QUESTION

Fluorosilyl layer on silicon in ClF₃: what happens to its thickness and relaxation time when formation barely beats volatilisation?

I'm modelling silicon exposed to ClF₃ gas. A fluorosilyl layer of thickness L forms at the silicon interface and volatilises at its outer face. My rate law is

dL/dt = a/(1 + L/λ) − b

with transport-limited formation and constant volatilisation. My assumed model parameters are a = 0.105 nm/s, b = 0.1 nm/s and λ = 20 nm, so a is close to b. What steady thickness does the layer reach, and how fast does a small disturbance die out? The layer vanishes as a comes down to b. Does the relaxation time diverge there, or go to zero? I'd like to see it derived in two different ways.

ANSWER

For a > b the layer settles at

Lₛ = λ(a/b − 1),

and small deviations from Lₛ decay as exp(−t/τ) with

τ = aλ/b².

As a comes down to b, Lₛ goes to zero, but τ goes to the finite value λ/b. With your parameters, Lₛ = 1 nm and τ = 210 s, while λ/b = 200 s. These are values of the model, since all three parameters are assumed.

What the symbols mean

L is the layer volume per unit area, treated as a continuous quantity with L ≥ 0. The constants a, b and λ are positive: a is the formation rate at zero thickness, b is the volatilisation rate, and λ is the thickness at which formation has dropped to a/2.

The formation term follows from two steps in series. Let the gas hold the concentration of the fluorinating species at cₛ at the outer face of the layer, and let it be cᵢ at the silicon interface. Take steady diffusion across the layer with diffusivity D, and a first-order reaction at the interface with rate constant k. Equal fluxes require

D(cₛ − cᵢ)/L = k cᵢ,

so that

k cᵢ = k cₛ/(1 + kL/D).

If each unit of reactant consumed makes a layer volume Ω, the formation rate is Ωk cᵢ. Hence a = Ωk cₛ and λ = D/k.

Derivation 1: balance the rates, then linearise

Write the right-hand side as f(L) = a/(1 + L/λ) − b. A steady layer has f(Lₛ) = 0, which gives

1 + Lₛ/λ = a/b, so Lₛ = λ(a/b − 1).

This is positive for a > b. Since f falls steadily as L rises, there is one such root.

Now set L = Lₛ + δ. The slope of f is

f′(L) = −(a/λ)/(1 + L/λ)².

At the steady thickness the bracket equals a/b, so

f′(Lₛ) = −(a/λ)(b/a)² = −b²/(aλ).

To first order in δ, the rate law becomes

dδ/dt = −(b²/(aλ)) δ,

with the solution

δ(t) = δ(0) exp(−t/τ), τ = aλ/b².

The slope is negative, so the steady layer is stable: a layer that is too thick forms too slowly to replace what volatilises, and a layer that is too thin forms faster than it is lost.

The next Taylor term shows how small δ has to be. The second derivative at Lₛ is 2b³/(a²λ²), so the quadratic term divided by the linear term is

(½ f″δ²)/(f′δ) = −bδ/(aλ) = −δ/(λ + Lₛ).

The condition is therefore |δ| ≪ λ + Lₛ.

Derivation 2: integrate the full equation

This route uses neither a balance of rates nor a Taylor expansion. Put u = 1 + L/λ. Then

λ du/dt = (a − bu)/u,

and separating the variables gives

dt = λ u du/(a − bu).

Split the fraction:

u/(a − bu) = −1/b + (a/b)/(a − bu).

Integrating from u₀ at time 0 to u at time t gives

t = −(λ/b)(u − u₀) − (aλ/b²) ln[(a − bu)/(a − bu₀)].

The long-time limit can be read from this. The sign of du/dt is the sign of a − bu, so u moves towards a/b from either side. It cannot arrive in a finite time, because the logarithm diverges there. Thus u stays between u₀ and a/b, and the first term on the right stays bounded. As t → ∞ the logarithm has to diverge, which forces u → a/b. In terms of thickness,

L → λ(a/b − 1) = Lₛ.

For the approach to this limit, let δ = L − Lₛ, with δ₀ its value at time 0 and δ₀ ≠ 0. Then a − bu = −bδ/λ and u − u₀ = (δ − δ₀)/λ. Call the coefficient of the logarithm τ = aλ/b². The solution becomes

t = −(δ − δ₀)/b − τ ln(δ/δ₀).

Divide by τ and exponentiate:

δ exp[δ/(bτ)] = δ₀ exp[δ₀/(bτ)] exp(−t/τ).

Here bτ = aλ/b = λ + Lₛ. This relation holds for deviations of any size that keep L ≥ 0. When |δ₀| ≪ bτ, the exponentials containing δ and δ₀ tend to 1, leaving

δ = δ₀ exp(−t/τ).

A large initial deviation ends with the same time constant. As t → ∞, δ goes to zero and

δ exp(t/τ) → δ₀ exp[δ₀/(bτ)].

The initial size changes the prefactor and leaves τ as it was.

Close to a = b

Write a = b(1 + ε) with ε > 0. The two results become

Lₛ = ελ, τ = (1 + ε)λ/b.

Keeping b and λ at your values and lowering a gives:

a = 0.105 nm/s: Lₛ = 1 nm, τ = 210 s
a = 0.102 nm/s: Lₛ = 0.400 nm, τ = 204 s
a = 0.101 nm/s: Lₛ = 0.200 nm, τ = 202 s

The last two values of a are further assumed parameters. The thickness follows the small difference a − b, whereas τ follows the slope of the formation rate, which tends to −b/λ at zero thickness. That is why τ neither diverges nor vanishes.

The three curves start at different heights but fall almost in parallel. They show the thickness Lₛ − L still missing from a layer that starts on bare silicon, taken from the full solution with b = 0.1 nm/s and λ = 20 nm. The starting height is Lₛ, which shrinks as a approaches b, while the nearly common slope on the logarithmic scale reflects a τ that stays close to λ/b.

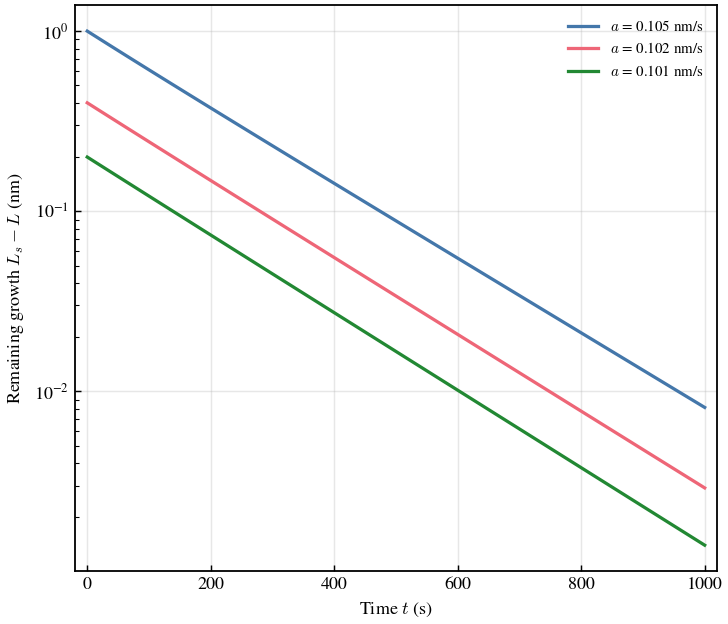

The limit also helps the linear law. A layer that starts from bare silicon has δ₀ = −Lₛ, so the size of its deviation relative to λ + Lₛ is

Lₛ/(λ + Lₛ) = 1 − b/a,

which goes to zero as a → b. For your first set of parameters it is 0.0476. The full solution gives the time to grow from zero to Lₛ/2 as

t½ = τ ln 2 − Lₛ/(2b) = 141 s,

against τ ln 2 = 146 s from the linear law.

At a = b the steady thickness is zero, and the full solution reads

L exp(L/λ) = L₀ exp(L₀/λ) exp(−bt/λ).

An existing layer then thins towards zero with the final time constant λ/b.

For a < b the formula for Lₛ turns negative and no longer describes a layer. The rate dL/dt is at most a − b, which is negative, so an initial layer L₀ is gone within a time L₀/(b − a). From then on L = 0, because volatilisation cannot remove more layer than forms.

What each route assumes

Both routes assume:
• the stated rate law, with a, b and λ constant in time;
• a continuous thickness L ≥ 0;
• a > b, so that a layer of positive thickness survives.

If λ is read as D/k, both also take over the premises of the series model: steady diffusion across the layer, a first-order interface reaction and a fixed concentration at the outer face.

Derivation 1 assumes in addition that |δ| ≪ λ + Lₛ. It needs the formation rate in the neighbourhood of Lₛ alone. For another smooth formation rate g(L) that crosses b with a negative slope, the same steps give τ = −1/g′(Lₛ).

Derivation 2 needs no small deviation to obtain the full solution. It does need the specific form a/(1 + L/λ) over the whole range of thickness between L₀ and Lₛ, because the integral runs over that range. The pure exponential then follows either for small δ₀ or at late times.